\section*{How far can a comb drive travel before its fingers snap sideways?}

\subsection*{Question}

I am designing a long-travel silicon nanopositioner driven by an electrostatic comb. The axial force of the comb does not depend on how far the fingers have moved in, so I expected to reach any stroke by raising the voltage. A colleague says that the moving comb will jump sideways into the fixed one first. My data are:

\begin{itemize}
\item $n=100$ moving fingers, each centred between two fixed fingers, with a gap $d=3\,\mu\mathrm{m}$ on either side;
\item finger thickness (out of plane) $t=25\,\mu\mathrm{m}$ and initial overlap $y_0=10\,\mu\mathrm{m}$;
\item clearance of $90\,\mu\mathrm{m}$ between the finger tips and the opposite comb base at zero voltage;
\item assumed constant suspension stiffnesses $k_y=1\,\mathrm{N/m}$ along the fingers and $k_x=500\,\mathrm{N/m}$ across them;
\item vacuum in the gaps.
\end{itemize}

\begin{enumerate}
\item At what travel and voltage does the comb become unstable sideways?
\item I need $60\,\mu\mathrm{m}$ of travel. Can I get it by shortening the initial overlap?
\item If not, what lateral stiffness do I need, or what gap with the present springs?
\end{enumerate}

\subsection*{Answer}

Your colleague is right. The axial force is independent of travel, but the sideways electrostatic attraction has a negative stiffness that grows with both overlap and voltage. When it cancels $k_x$, the centred position is lost.

\paragraph{Model.} Let $y$ be the travel into the fixed comb and $x$ the sideways displacement. The fingers are rigid conductors, the moving comb translates without rotating, and the voltage $V$ is raised slowly. I take the field between overlapping faces as uniform and treat the tip and fringe capacitance as a constant $C_f$. The two faces of each moving finger then give
\begin{equation}
C=n\varepsilon_0t(y_0+y)\left(\frac{1}{d-x}+\frac{1}{d+x}\right)+C_f
=\frac{2n\varepsilon_0td\,(y_0+y)}{d^2-x^2}+C_f .
\label{eq:cap}
\end{equation}

At fixed voltage the source supplies $V^2\,dC$ when the capacitance changes by $dC$, while the field energy rises by $\frac12V^2\,dC$. The potential energy of comb, springs and source together is therefore
\begin{equation}
W(x,y)=\frac12k_xx^2+\frac12k_yy^2-\frac12CV^2 .
\label{eq:energy}
\end{equation}

\paragraph{Axial balance.} By symmetry, $\partial W/\partial x=0$ at $x=0$. Setting $\partial W/\partial y=0$ there gives
\begin{equation}
k_yy=\frac{n\varepsilon_0tV^2}{d}.
\label{eq:axial}
\end{equation}
The right-hand side contains no $y$, which is the property you relied on.

\paragraph{Lateral stability.} The second derivative of (\ref{eq:energy}) across the fingers, taken at $x=0$, is the net lateral stiffness:
\begin{equation}
K_x=k_x-\frac{2n\varepsilon_0t(y_0+y)V^2}{d^3}.
\label{eq:stiff}
\end{equation}
The mixed derivative $\partial^2W/\partial x\,\partial y$ vanishes at $x=0$, and $\partial^2W/\partial y^2=k_y>0$. The centred equilibrium is therefore stable as long as $K_x>0$. Eliminating $V^2$ with (\ref{eq:axial}) gives
\begin{equation}
K_x=k_x-\frac{2k_y\,y(y+y_0)}{d^2}.
\label{eq:net}
\end{equation}
This falls steadily as $y$ increases from zero. It reaches zero at the travel $y_s$ that satisfies
\begin{equation}
y_s(y_s+y_0)=\frac{d^2k_x}{2k_y},
\label{eq:condition}
\end{equation}
whose positive root is
\begin{equation}
y_s=\sqrt{\frac{d^2k_x}{2k_y}+\frac{y_0^2}{4}}-\frac{y_0}{2}.
\label{eq:limit}
\end{equation}
The finger count and thickness have dropped out. They set the voltage, not the travel limit.

\paragraph{1. Travel and voltage.} With your data,
\begin{equation}
y_s=\sqrt{\frac{(3\,\mu\mathrm{m})^2\,(500\,\mathrm{N/m})}{2\,(1\,\mathrm{N/m})}+\frac{(10\,\mu\mathrm{m})^2}{4}}-\frac{10\,\mu\mathrm{m}}{2}
\approx 42.7\,\mu\mathrm{m}.
\end{equation}
This is less than the tip clearance of $90\,\mu\mathrm{m}$, so the side instability comes before the tips reach the comb base.

For the voltage, solve (\ref{eq:axial}) for $V$ and use $\varepsilon_0=8.854\,\mathrm{pN/V^2}$ (the unit equals $\mathrm{pF/m}$):
\begin{equation}
V_s=\sqrt{\frac{k_yy_sd}{n\varepsilon_0t}}
=\sqrt{\frac{(1\,\mathrm{N/m})(42.7\,\mu\mathrm{m})(3\,\mu\mathrm{m})}{100\,(8.854\,\mathrm{pN/V^2})(25\,\mu\mathrm{m})}}
\approx 76.1\,\mathrm{V}.
\end{equation}

\paragraph{Does it really snap, or just drift off centre?} It snaps. Write $s=x^2/d^2$ and $A=n\varepsilon_0tV^2/d$. Up to a constant, the energy is
\begin{equation}
W=\frac12k_xd^2s+\frac12k_yy^2-\frac{A(y_0+y)}{1-s}.
\end{equation}
For each sideways position, the axial coordinate that minimises $W$ is $y=A/[k_y(1-s)]$. Inserting it leaves an energy $W_m(s)$ with slope
\begin{equation}
\frac{dW_m}{ds}=\frac12k_xd^2-\frac{A^2}{k_y(1-s)^3}-\frac{Ay_0}{(1-s)^2}.
\label{eq:slope}
\end{equation}
At the threshold $A=k_yy_s$, and (\ref{eq:condition}) makes this slope zero at $s=0$. Both negative terms grow in size with $s$, so the slope is negative for every $0<s<1$. The energy falls all the way to side contact, and the model has no off-centre equilibrium where the comb could stop.

\paragraph{2. Shortening the overlap.} This cannot give you $60\,\mu\mathrm{m}$. For any $y_0>0$, the left side of (\ref{eq:condition}) exceeds $y_s^2$, so
\begin{equation}
y_s<d\sqrt{\frac{k_x}{2k_y}}
=(3\,\mu\mathrm{m})\sqrt{\frac{500\,\mathrm{N/m}}{2\,(1\,\mathrm{N/m})}}
\approx 47.4\,\mu\mathrm{m}.
\end{equation}
Your target lies above this bound. You have to change the gap or the stiffness ratio.

\paragraph{3. Two ways to reach the target.} Put $y_t=60\,\mu\mathrm{m}$ into (\ref{eq:net}) and require $K_x>0$.

\emph{Stiffer sideways, same gap and same $k_y$:}
\begin{equation}
k_x>\frac{2k_yy_t(y_t+y_0)}{d^2}
=\frac{2\,(1\,\mathrm{N/m})(60\,\mu\mathrm{m})(60\,\mu\mathrm{m}+10\,\mu\mathrm{m})}{(3\,\mu\mathrm{m})^2}
\approx 933\,\mathrm{N/m}.
\end{equation}
By (\ref{eq:axial}), the drive voltage at full travel is then $90.2\,\mathrm{V}$.

\emph{Wider gap, same springs:}
\begin{equation}
d>\sqrt{\frac{2k_yy_t(y_t+y_0)}{k_x}}
=\sqrt{\frac{2\,(1\,\mathrm{N/m})(60\,\mu\mathrm{m})(60\,\mu\mathrm{m}+10\,\mu\mathrm{m})}{500\,\mathrm{N/m}}}
\approx 4.10\,\mu\mathrm{m}.
\end{equation}
At this boundary gap, full travel takes $105\,\mathrm{V}$, and any wider gap takes more, because $V\propto\sqrt d$ at fixed travel.

Both figures are stability boundaries at which $K_x=0$, so the design needs a margin beyond them. If you want a net lateral stiffness $K_{\min}$ at full travel, replace $k_x$ by $k_x-K_{\min}$ in these two conditions. The stiffer suspension reaches your stroke at the lower voltage; the wider gap lets you keep the springs you have.

Whereas the present comb loses its lateral stiffness at $42.7\,\mu\mathrm{m}$, both boundary designs keep $K_x$ positive right up to the target of $60\,\mu\mathrm{m}$. The plot shows $K_x$ from (\ref{eq:net}) against travel, with $k_y=1\,\mathrm{N/m}$ and $y_0=10\,\mu\mathrm{m}$ held fixed; the stiffer suspension has $k_x=933\,\mathrm{N/m}$ at the present gap, and the wider gap is $d=4.10\,\mu\mathrm{m}$ with the present springs. The stiffer design starts higher but falls more steeply, and the two curves meet at zero at the target.

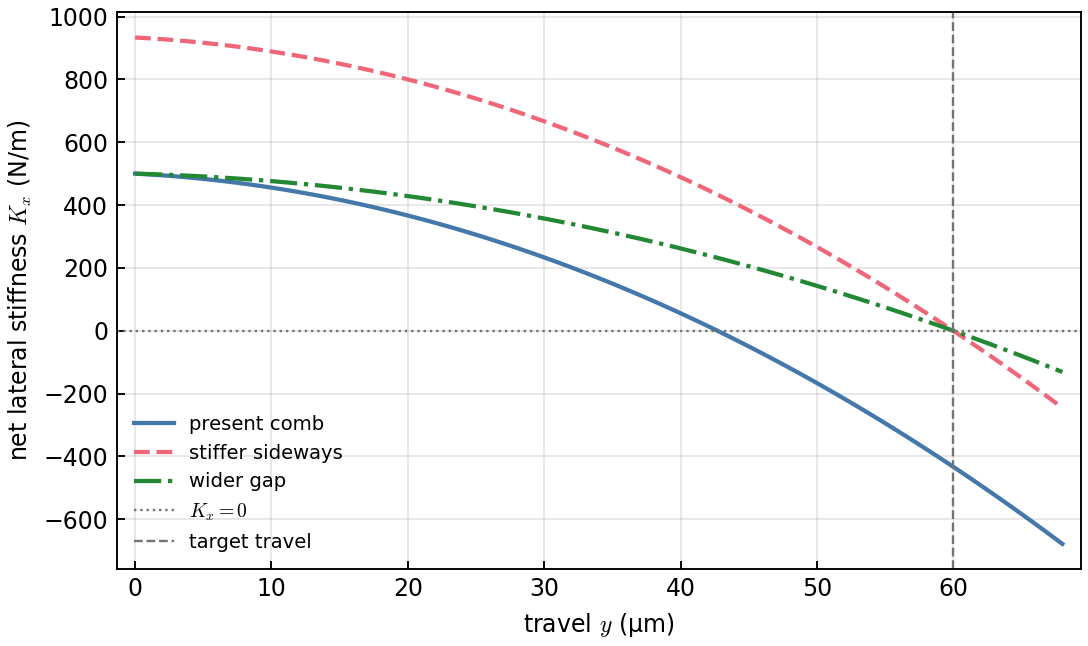

